\section*{Thermal blurring of a zoned chuck by the wafer}

\paragraph{Premises and notation.}
The wafer is a laterally unbounded slab $0\le z\le t$ in the steady state, with a constant, isotropic thermal conductivity $\kappa$ and no internal heat source. Its top face $z=t$ receives from the plasma a uniform net heat flux $Q$ that does not depend on the wafer temperature. Its back face $z=0$ passes the flux $h(T-T_c)$ to the chuck, with a uniform heat-transfer coefficient $h$. The temperature $T_c(x)$ of the chuck surface is prescribed and varies along one lateral direction $x$. All temperatures are bounded and independent of the other lateral coordinate. A ripple has wavenumber $q>0$ and wavelength $\lambda=2\pi/q$, and its amplitude is half its peak-to-peak swing.

\subsection*{Problem 1. Heat balance of a thin wafer}
Derive an equation for the lateral temperature profile of a thin wafer and identify the length that it contains.

\paragraph{Solution.}
Steady conduction in the slab obeys
\begin{equation}\label{eq:laplace}
\partial_x^2T+\partial_z^2T=0 .
\end{equation}
The downward heat flux is $\kappa\,\partial_zT$, so the conditions on the two faces are
\begin{equation}\label{eq:faces}
\kappa\,\partial_zT\big|_{z=t}=Q,\qquad
\kappa\,\partial_zT\big|_{z=0}=h\,[T(x,0)-T_c(x)] .
\end{equation}
Multiply \eqref{eq:laplace} by $\kappa$, integrate over the thickness and insert \eqref{eq:faces}. With $\bar T(x)$ the thickness average of the temperature,
\begin{equation}\label{eq:balance}
\kappa t\,\frac{d^2\bar T}{dx^2}+Q-h\,[T(x,0)-T_c(x)]=0 .
\end{equation}
The thin-wafer model replaces the average, the back-face temperature and the top-face temperature by a single function $T(x)$; Problem 3 finds the conditions for this step. Division by $h$ then gives
\begin{equation}\label{eq:thin}
T-\ell^2\,\frac{d^2T}{dx^2}=T_c(x)+\frac{Q}{h},\qquad
\ell=\sqrt{\frac{\kappa t}{h}} .
\end{equation}
The blurring length $\ell$ is the square root of the ratio of the lateral sheet conductance $\kappa t$, in W/K, to the back-face conductance per unit area $h$, in W/(m$^2$\,K).

\subsection*{Problem 2. Response to a ripple}
The chuck has the temperature $T_c=T_{c0}+A\cos qx$. Find the wafer temperature and the wavelength at which half of the ripple amplitude reaches the wafer.

\paragraph{Solution.}
Insert $T=T_0+B\cos qx$ in \eqref{eq:thin}. The constant terms give
\begin{equation}\label{eq:mean}
T_0=T_{c0}+\frac{Q}{h},
\end{equation}
and the cosine terms give $(1+q^2\ell^2)B=A$. The homogeneous solutions $e^{\pm x/\ell}$ are unbounded, so this bounded solution is unique. The amplitude ratio is
\begin{equation}\label{eq:H}
H(q)=\frac{B}{A}=\frac{1}{1+q^2\ell^2}=\frac{1}{1+q^2\kappa t/h}.
\end{equation}
It is real and positive, so the wafer ripple is in phase with the chuck ripple. It does not contain $Q$: a uniform plasma load shifts the mean temperature and leaves the ripple unchanged. Half of the amplitude arrives when $q\ell=1$, that is, at the wavelength
\begin{equation}\label{eq:half}
\lambda_{1/2}=2\pi\ell .
\end{equation}
For $q\ell\gg1$ the ratio tends to $(\lambda/2\pi\ell)^2$, and halving the wavelength divides the wafer ripple by four. Since \eqref{eq:thin} is linear, each Fourier component of a periodic chuck pattern is multiplied by its own factor $H(q)$.

\subsection*{Problem 3. How thin is thin?}
Solve \eqref{eq:laplace} and \eqref{eq:faces} for the same chuck ripple without the thin-wafer step. Bound the error of \eqref{eq:H} for the top face, where the etching takes place.

\paragraph{Solution.}
Write the temperature as a laterally uniform part plus a ripple,
\begin{equation}\label{eq:split}
T(x,z)=T_0+\frac{Qz}{\kappa}+\theta(z)\cos qx .
\end{equation}
The uniform part carries the whole flux $Q$. The ripple therefore obeys $\theta''=q^2\theta$, with $\theta'(t)=0$ and $\kappa\theta'(0)=h[\theta(0)-A]$. The first two of these relations give $\theta=B\cosh q(t-z)$, where $B$ is now the amplitude on the top face. The third becomes
\begin{equation}
-\kappa qB\sinh qt=h\,(B\cosh qt-A),
\end{equation}
so that the top-face ratio is
\begin{equation}\label{eq:Htop}
H_{\mathrm{top}}(q)=\frac{1}{\cosh qt+(\kappa q/h)\sinh qt}.
\end{equation}
Put $u=qt$ and use $\kappa q/h=q^2\ell^2/u$. Then
\begin{equation}\label{eq:weighted}
\frac{H}{H_{\mathrm{top}}}=\frac{\cosh u+q^2\ell^2\,(\sinh u)/u}{1+q^2\ell^2}.
\end{equation}
This is a mean of $\cosh u$ and $(\sinh u)/u$ with the positive weights $1$ and $q^2\ell^2$. Comparison of the power series term by term shows that $1\le(\sinh u)/u\le\cosh u$, and hence
\begin{equation}\label{eq:bound}
1\le\frac{H}{H_{\mathrm{top}}}\le\cosh qt .
\end{equation}
The thin-wafer formula overestimates the top-face ripple by a fraction of at most $\cosh qt-1=(qt)^2/2+\dots$, whatever the value of $h$. The condition $qt\ll1$ is thus sufficient for \eqref{eq:H}.

By \eqref{eq:split}, the mean temperature of the top face exceeds $T_0$ by $Qt/\kappa$. The ratio of this excess to the rise $Q/h$ in \eqref{eq:mean} is the Biot number $\mathrm{Bi}=ht/\kappa$. The thin-wafer value of the mean temperature rise therefore requires $\mathrm{Bi}\ll1$.

\subsection*{Problem 4. Adding a device layer}
A substrate of thickness $t_s$ and conductivity $\kappa_s$ carries a continuous layer of thickness $t_g$ and conductivity $\kappa_g$. Temperature and heat flux are continuous at the interface. Find the top-face ratio and its thin-wafer form.

\paragraph{Solution.}
Let $\zeta$ be the depth below the top face, and let $F=\kappa\,d\theta/d\zeta$ be the amplitude of the upward ripple flux. Across a uniform layer of thickness $d$, the solution of $\theta''=q^2\theta$ gives
\begin{equation}\label{eq:matrix}
\begin{pmatrix}\theta\\ F\end{pmatrix}_{\zeta+d}
=\begin{pmatrix}\cosh qd & \dfrac{\sinh qd}{\kappa q}\\[2mm] \kappa q\sinh qd & \cosh qd\end{pmatrix}
\begin{pmatrix}\theta\\ F\end{pmatrix}_{\zeta}.
\end{equation}
Start at the top with $\theta=B$ and $F=0$, and apply \eqref{eq:matrix} first to the layer and then to the substrate. At the back face $F=h(A-\theta)$, or $A=\theta+F/h$. With $u_s=qt_s$ and $u_g=qt_g$, the two-layer ratio $H_2=B/A$ follows from
\begin{equation}\label{eq:H2}
\begin{split}
\frac{1}{H_2}={}&\cosh u_s\cosh u_g+\frac{\kappa_g}{\kappa_s}\sinh u_s\sinh u_g\\
&+\frac{q}{h}\left(\kappa_s\sinh u_s\cosh u_g+\kappa_g\cosh u_s\sinh u_g\right).
\end{split}
\end{equation}
For $u_s,u_g\ll1$, replace each hyperbolic cosine by $1$ and each hyperbolic sine by its argument. The second term becomes $\mathrm{Bi}_s\,q^2\kappa_gt_g/h$ with $\mathrm{Bi}_s=ht_s/\kappa_s$. This is $\mathrm{Bi}_s$ times the layer's contribution to the last term, and it is dropped for $\mathrm{Bi}_s\ll1$. What remains is \eqref{eq:H} with
\begin{equation}\label{eq:sheet}
\ell^2=\frac{K}{h},\qquad K=\kappa_st_s+\kappa_gt_g .
\end{equation}
The two sheet conductances add.

\subsection*{Problem 5. Heater zones of finite width}
Parallel zones of width $w$ hold the chuck surface alternately at $T_{c0}+A$ and $T_{c0}-A$. In the thin-wafer model, what fraction of $A$ appears above the centre of a zone? How wide must the zones be to deliver a fraction $f$, with $0<f<1$?

\paragraph{Solution.}
Centre a warm zone at $x=0$ and write $\delta T=T-T_0$. The chuck pattern is odd about each zone boundary, so the unique bounded solution has $\delta T(\pm w/2)=0$. Inside the zone, \eqref{eq:thin} reads $\delta T-\ell^2\,\delta T''=A$, and
\begin{equation}\label{eq:zone}
\delta T(x)=A\left[1-\frac{\cosh(x/\ell)}{\cosh(w/2\ell)}\right],\qquad |x|\le \frac{w}{2}.
\end{equation}
The neighbouring zones carry the same profile with the opposite sign, which makes temperature and slope continuous at the boundaries. The fraction at the centre is
\begin{equation}\label{eq:centre}
C(w)=1-\frac{1}{\cosh(w/2\ell)} .
\end{equation}
For $w\ll\ell$ it tends to $w^2/8\ell^2$. Setting $C=f$ gives the required width
\begin{equation}\label{eq:wf}
w_f=2\ell\,\operatorname{arcosh}\frac{1}{1-f},
\end{equation}
so that $w_{1/2}=2.63\,\ell$ and $w_{9/10}=5.99\,\ell$.

The same profile follows from Problem 2. The square wave has the cosine amplitudes $(4/\pi)(-1)^nA/(2n+1)$ at the wavenumbers $q_n=(2n+1)\pi/w$, and therefore
\begin{equation}\label{eq:fourier}
\delta T(x)=\frac{4}{\pi}\,A\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,\frac{\cos q_nx}{1+q_n^2\ell^2}.
\end{equation}

\subsection*{Problem 6. The finest pattern that can be corrected}
A process result $Y$ has a ripple $\varepsilon\cos qx$ of non-thermal origin and responds locally to the wafer temperature with sensitivity $s$. To first order in the deviations,
\begin{equation}\label{eq:Y}
\delta Y=\varepsilon\cos qx+s\,\delta T(x).
\end{equation}
The chuck surface may depart from $T_{c0}$ by at most $A_{\max}$. (a) Give $s$ for an Arrhenius etch rate and for a linewidth. (b) Find the shortest wavelength that a sinusoidal chuck pattern can cancel. (c) Find the corresponding limit for an arbitrary chuck pattern of period $\lambda$. Use the thin-wafer model.

\paragraph{Solution.}
(a) For an etch rate $R\propto\exp(-E_a/k_BT)$ with activation energy $E_a$, take $Y=\ln R$. Then $\varepsilon$ is the fractional ripple of the rate, and
\begin{equation}\label{eq:s}
s=\frac{d\ln R}{dT}\bigg|_{T_0}=\frac{E_a}{k_BT_0^2}.
\end{equation}
For a linewidth $W$, take $Y=W$. Then $\varepsilon$ is a length and $s=dW/dT$.

(b) With $\delta T=HA\cos qx$, the ripple in \eqref{eq:Y} vanishes for
\begin{equation}\label{eq:need}
A=-\frac{\varepsilon}{s}\,(1+q^2\ell^2).
\end{equation}
Define the reserve $G=|s|A_{\max}/|\varepsilon|$, the ratio of the available chuck amplitude to the amplitude needed on the wafer. The condition $|A|\le A_{\max}$ becomes $1+q^2\ell^2\le G$. It has no solution with $q>0$ if $G\le1$. For $G>1$ it requires
\begin{equation}\label{eq:lmin}
\lambda\ge\lambda_{\min}=\frac{2\pi\ell}{\sqrt{G-1}} .
\end{equation}

(c) The component of the chuck pattern that acts on the ripple is its cosine amplitude $a_1$ at the wavenumber $q$. It obeys
\begin{equation}
|a_1|=\left|\frac{2}{\lambda}\int_0^\lambda (T_c-T_{c0})\cos qx\,dx\right|
\le\frac{2A_{\max}}{\lambda}\int_0^\lambda|\cos qx|\,dx=\frac{4}{\pi}\,A_{\max}.
\end{equation}
Alternating zones of width $w=\lambda/2$, driven at $\pm A_{\max}$ and aligned with the ripple, reach this bound. Cancelling the component at $q=\pi/w$ thus requires $1+\pi^2\ell^2/w^2\le(4/\pi)G$. For $G>\pi/4$ this gives
\begin{equation}\label{eq:wmin}
w\ge w_{\min}=\frac{\pi\ell}{\sqrt{(4/\pi)G-1}} .
\end{equation}
No chuck pattern within the temperature limit cancels a ripple of wavelength below $2w_{\min}$, however finely the chuck is divided.

The alternating zones also introduce the higher harmonics of \eqref{eq:fourier}. When the fundamental is cancelled, the third harmonic leaves in $Y$ a ripple of amplitude $r_3|\varepsilon|$, where
\begin{equation}\label{eq:r3}
r_3=\frac{1}{3}\,\frac{1+\pi^2\ell^2/w^2}{1+9\pi^2\ell^2/w^2}.
\end{equation}

\subsection*{Problem 7. A sapphire wafer carrying GaN devices}
A sapphire wafer of thickness 650~$\mu$m carries a GaN device layer of thickness 5~$\mu$m. The compiled conductivities at 300~K are 30~W/(m\,K) for sapphire and 210~W/(m\,K) for GaN (both listed by Toher 2017). Model the stack as in Problem 4, with these bulk values taken as constant and isotropic and the GaN taken as continuous. The plasma load is 1~W/cm$^2$ and the mean chuck temperature is 290~K. Assume $h=1000$~W/(m$^2$\,K), a chuck limit $A_{\max}=3$~K, an activation energy $E_a=0.2$~eV and a linewidth sensitivity of 1~nm/K. The results belong to the model defined by these assumed parameters.

(a) Find the mean wafer temperature, the blurring length and the zone widths $w_{1/2}$ and $w_{9/10}$. (b) For wavelengths of 100, 50, 20 and 10~mm, compare $H$ with $H_2$ and find the sinusoidal chuck amplitude that cancels an etch-rate ripple of 2\,\%. (c) Find the finest correctable pattern for this rate ripple and for a linewidth ripple of amplitude 2~nm.

\paragraph{Solution.}
(a) Equation \eqref{eq:mean} gives $T_0=300$~K, the temperature to which the conductivities refer. The Biot number is $\mathrm{Bi}_s=0.0217$. The mean temperature drop across the stack, $Q(t_s/\kappa_s+t_g/\kappa_g)=0.217$~K, compares with $Q/h=10$~K across the back-face contact.

The sheet conductances are 19.50~mW/K for the sapphire and 1.05~mW/K for the GaN. The GaN thus supplies 5.11\,\% of $K=20.55$~mW/K with 0.763\,\% of the thickness. From \eqref{eq:sheet} and \eqref{eq:half},
\begin{equation}
\ell=4.53\ \mathrm{mm},\qquad \lambda_{1/2}=28.5\ \mathrm{mm}.
\end{equation}
The bare sapphire would have $\ell=4.42$~mm. By \eqref{eq:wf}, alternating zones must be 11.9~mm wide to deliver half of their amplitude at the zone centre, and 27.1~mm wide to deliver nine tenths.

(b) Equation \eqref{eq:s} gives $s=2.58$\,\% per kelvin, so the wafer needs a ripple of amplitude $|\varepsilon/s|=0.776$~K. Equations \eqref{eq:H}, \eqref{eq:H2} and \eqref{eq:need} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\lambda$ (mm) & $H$ & $H_2$ & $H/H_2-1$ (\%) & $|A|$ (K)\\
\hline
100 & 0.925 & 0.924 & 0.09 & 0.838\\
50 & 0.755 & 0.753 & 0.31 & 1.03\\
20 & 0.330 & 0.326 & 1.28 & 2.35\\
10 & 0.110 & 0.106 & 3.78 & 7.07\\
\hline
\end{tabular}
\end{center}

The thin-wafer ratio exceeds the two-layer ratio in every row, by at most 3.78\,\%. The required amplitude lies within the chuck limit for the first three wavelengths and exceeds it for the fourth.

(c) For the etch rate the reserve is $G=3.87$. Equations \eqref{eq:lmin} and \eqref{eq:wmin} give
\begin{equation}
\lambda_{\min}=16.8\ \mathrm{mm},\qquad w_{\min}=7.19\ \mathrm{mm}.
\end{equation}
At this zone width, \eqref{eq:centre} gives $C=0.249$ and \eqref{eq:r3} gives $r_3=0.0452$. As a check on the thin-wafer step, solving $1/H_2(\pi/w)=(4/\pi)G$ with \eqref{eq:H2} gives $w=7.28$~mm, which is larger by 1.3\,\%.

For the linewidth the reserve is $G=1.50$, and the same equations give $\lambda_{\min}=40.3$~mm and $w_{\min}=14.9$~mm.

In the thin-wafer model of this stack, the chuck can therefore cancel the stated etch-rate ripple down to a wavelength of $2w_{\min}=14.4$~mm and the stated linewidth ripple down to 29.9~mm. At fixed $G$ both limits are proportional to $\sqrt{K/h}$, so halving them takes a fourfold increase of $h$.

The thin-wafer and two-layer models are compared in the figure through the chuck amplitudes $|\varepsilon/s|/H$ and $|\varepsilon/s|/H_2$ that cancel the 2\,\% etch-rate ripple and the 2~nm linewidth ripple at each wavelength, with $h=1000$~W/(m$^2$\,K). The thin-wafer curves cross the limit $A_{\max}=3$~K of a sinusoidal pattern at $\lambda_{\min}=16.8$~mm and 40.3~mm, respectively, and the limit $(4/\pi)A_{\max}$ of alternating zones at $2w_{\min}=14.4$~mm and 29.9~mm. The two models separate appreciably only at shorter wavelengths, where the required amplitude is already beyond the reach of the chuck.

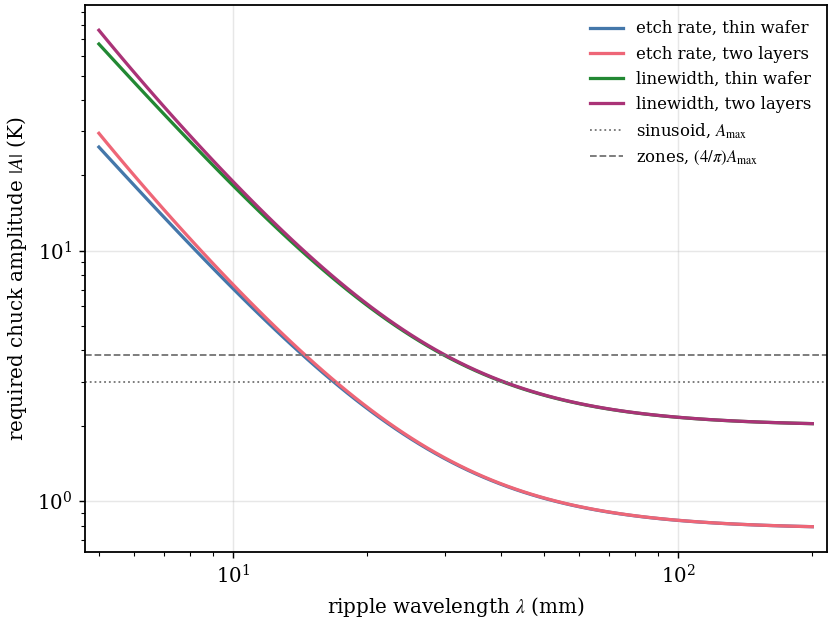

